Double-bounce fraction of an etched hemispherical pit: response to five changes

Question

An acid-textured silicon surface is modelled by an isolated hemispherical pit in a flat face, lit at normal incidence. Let f be the fraction of the opening, projected along the beam, whose rays are reflected at least twice. Find the sign and size of the change Δf when, one at a time:

1. the radius is doubled;
2. a layer of thickness d is polished off the face;
3. the etch continues, without a mask, for a further distance d;
4. the centre of the sphere lies a distance d below the face, so that the rim overhangs;
5. the beam is tilted by an angle φ.

Take an assumed model radius R₀ = 2 µm, with d = 0.5 µm and φ = 30°. Write x = d/R₀ = 0.25.

Premises

Light follows geometrical optics and the wall reflects specularly. The solid is opaque: light that enters it does not return. The fraction f counts rays, not power.

The wall is part of a sphere of radius R and centre C. The polar angle θ is measured at C from the lowest point and carries a sign within a vertical plane through C. The rim lies at θ = ±s, so s is the wall slope at the rim. Angles in formulas are in radians.

The depth is h = R(1 − cos s) and the opening has width w = 2R sin s. Hence h/w = ½ tan(s/2).

The result to be used

Let s ≤ π/2. A vertical ray at distance R sin θ from the axis strikes the wall at polar angle θ, with 0 < θ < s. The normal is a radius, so the angle of incidence is θ and the ray stays in its vertical plane through C.

The reflected ray runs along a chord. Chord and two radii form an isosceles triangle with base angles θ, so the chord subtends π − 2θ. The ray meets the sphere again at

θ₂ = θ − (π − 2θ) = 3θ − π.

Since θ₂ ≤ θ, this point is not beyond the near rim. It lies on the wall if θ₂ > −s; otherwise the ray leaves through the opening. A second reflection therefore requires

θ > a, with a = (π − s)/3.

Single-bounce rays fill a central disc of radius R sin a inside an opening of radius R sin s. Thus

f = 1 − [sin((π − s)/3)/sin s]², for π/4 ≤ s ≤ π/2. (1)

For s < π/4 we have a > s: the disc covers the opening and f = 0. The threshold slope of 45° corresponds to h/w = (√2 − 1)/2 = 0.207.

Because sin s = sin 3a = sin a (1 + 2 cos 2a), equation (1) becomes

f = 1 − 1/(1 + 2 cos 2a)². (2)

With da/ds = −1/3,

df/ds = 8 sin 2a/[3(1 + 2 cos 2a)³]. (3)

For 0 < a ≤ π/4 this is positive and increases with a. So f rises with s, and the curve is steeper at smaller s.

Reference hemisphere: s = π/2 and a = π/6, giving f₀ = 3/4 and df/ds = √3/6 = 0.289 per radian. The double-bounce area A = f πw²/4 is A₀ = 9.42 µm².

Change 1: radius doubled

Reasoning. Scaling the pit preserves every angle. The single-bounce disc and the opening grow by the same factor, so f should stay fixed.

Calculation. R is absent from (1), so Δf = 0. The area A grows fourfold, to 37.7 µm².

Change 2: face polished down

Reasoning. The sphere stays and the rim drops. Rays that struck the top of the far wall now escape, so the single-bounce disc widens while the opening narrows. Both effects lower f. To first order s falls by x, so

Δf ≈ −(√3/6)x = -0.072.

The curve f(s) steepens as s falls, so the full loss should exceed this estimate.

Calculation. The face lies d below C, so cos s = x and s = 75.5°. Equation (2) gives f = 0.652 and Δf = -0.098, a larger loss than the linear estimate.

Double bounces vanish when cos s = 1/√2, that is at d = R₀/√2 = 1.41 µm.

Change 3: isotropic etch continued

Premise. Every surface element recedes along its normal at the same rate, so all solid within a distance d of the former surface is removed.

Reasoning. The floor and the flat face sink equally, so the depth stays R₀ while the pit widens. Then h/w falls, and s and f fall with it. The face drops as far as in change 2, but below the centre of a larger sphere, so the loss should be smaller than for polishing.

Calculation. C stays fixed, the radius becomes R₀ + d, and the face lies d below C. Therefore

cos s = x/(1 + x), w = 2R₀√(1 + 2x).

To first order s again falls by x, with the same linear estimate as in change 2. In full, s = 78.5°, f = 0.677 and Δf = -0.073, a smaller loss than for polishing.

Double bounces vanish when x/(1 + x) = 1/√2, that is at d = (1 + √2)R₀ = 4.83 µm. The pit is then as deep as at the start.

The double-bounce area A = πR₀²(1 + 2x)f starts with the opposite sign of response. At x = 0,

d(ln A)/dx = 2 − (√3/6)/(3/4) = 2 − 2√3/9 = 1.62 > 0.

The growth of the opening at first outweighs the fall in f. At the given d, A = 12.8 µm² = 1.35 A₀. Numerical maximisation between x = 0 and x = 1 + √2 gives a peak of 1.80 A₀ at x = 0.98.

Change 4: overhanging rim

Reasoning. The far wall now reaches above the equator and catches rays that left the hemisphere. The opening narrows at second order in x, whereas the single-bounce disc shrinks at first order. So f rises, with Δf ≈ +(√3/6)x = +0.072. The curve f(s) flattens as s rises, so the full gain should be smaller.

Calculation. Now cos s = −x, with 0 < x < 1. The overhang shades the outer wall, and admitted rays land at θ < π − s. The escape condition θ₂ < −s is unchanged, and a = (π − s)/3 lies inside the lit range. The opening still has radius R sin s. Hence (1), (2) and (3) extend to π/2 < s < π.

Here s = 104.5°, f = 0.807 and Δf = +0.057, below the linear estimate.

As the opening closes, a → 0 and (2) gives f → 8/9. The gain from an overhang is therefore bounded by 8/9 − 3/4 = 5/36.

Polishing and etching lower f with the same initial slope but soon part: the polished pit loses all double bounces at x = 0.707, while the etched pit stays close to the linear estimate 3/4 − (√3/6)x as far as x = 1. The plot shows equation (2) against x = d/R₀ for changes 2, 3 and 4, all at normal incidence. The curve for the overhang leaves f₀ = 3/4 with the opposite slope and rises towards 8/9 as the opening closes.

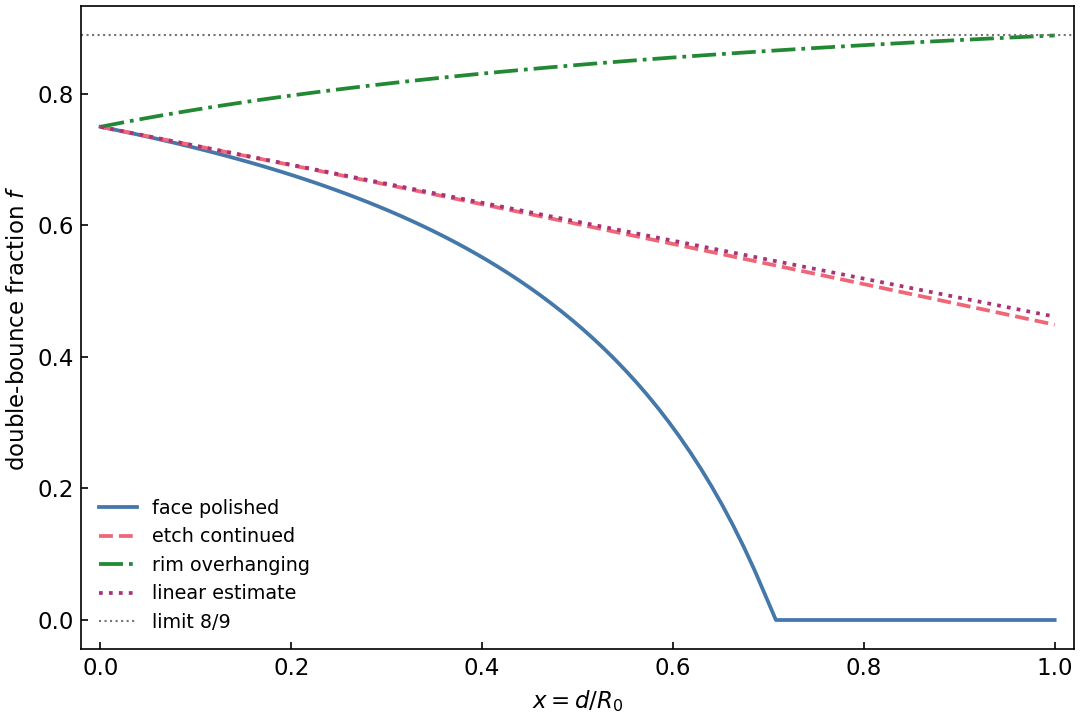

Change 5: beam tilted

Reasoning. Tilts of +φ and −φ are equivalent by symmetry, so there is no linear term. The projected opening shrinks to πR² cos φ. If the single-bounce patch merely moved sideways and kept its area πR²/4, then f would be 1 − 1/(4 cos φ) ≈ 3/4 − φ²/8. Expect a loss of second order.

Calculation. Measure θ from the beam axis through C. Let ψ be the azimuth about this axis, with ψ = 0 towards the lowest point of the pit. Each ray stays in the plane that contains it and the axis. A point of the sphere lies below the face by

R(cos θ cos φ + sin θ sin φ cos ψ).

This is proportional to cos(θ − δ), where tan δ = tan φ cos ψ. In the plane of the ray the wall thus runs from θ = δ − π/2 to θ = δ + π/2. The far rim acts as a rim with s = π/2 − δ, so

a = π/6 + δ/3.

Admitted rays have θ < π/2 − |δ|. For φ ≤ π/4 we have |δ| ≤ π/4, and a lies within this range at every azimuth. The single-bounce patch then has projected area (R²/2)∫ sin²a dψ, and

f = 1 − [1/(2π cos φ)] ∫ sin²(π/6 + δ/3) dψ, (4)

with ψ running from 0 to 2π.

For small φ, expand sin²(π/6 + δ/3) ≈ 1/4 + (√3/6)δ + δ²/18. The azimuthal mean of δ is zero and that of δ² is φ²/2 to leading order. The patch area is then πR²(1/4 + φ²/36), and

Δf ≈ −(1/8 + 1/36)φ² = −11φ²/72 = -0.042.

The patch grows slightly, which adds to the loss from foreshortening. Numerical integration of (4) gives f = 0.702 and Δf = -0.048.

Answers, relative to f₀ = 3/4

1. Radius doubled: f = 3/4, Δf = 0.
2. Face polished: f = 0.652, Δf = -0.098.
3. Etch continued: f = 0.677, Δf = -0.073.
4. Rim overhanging: f = 0.807, Δf = +0.057.
5. Beam tilted: f = 0.702, Δf = -0.048.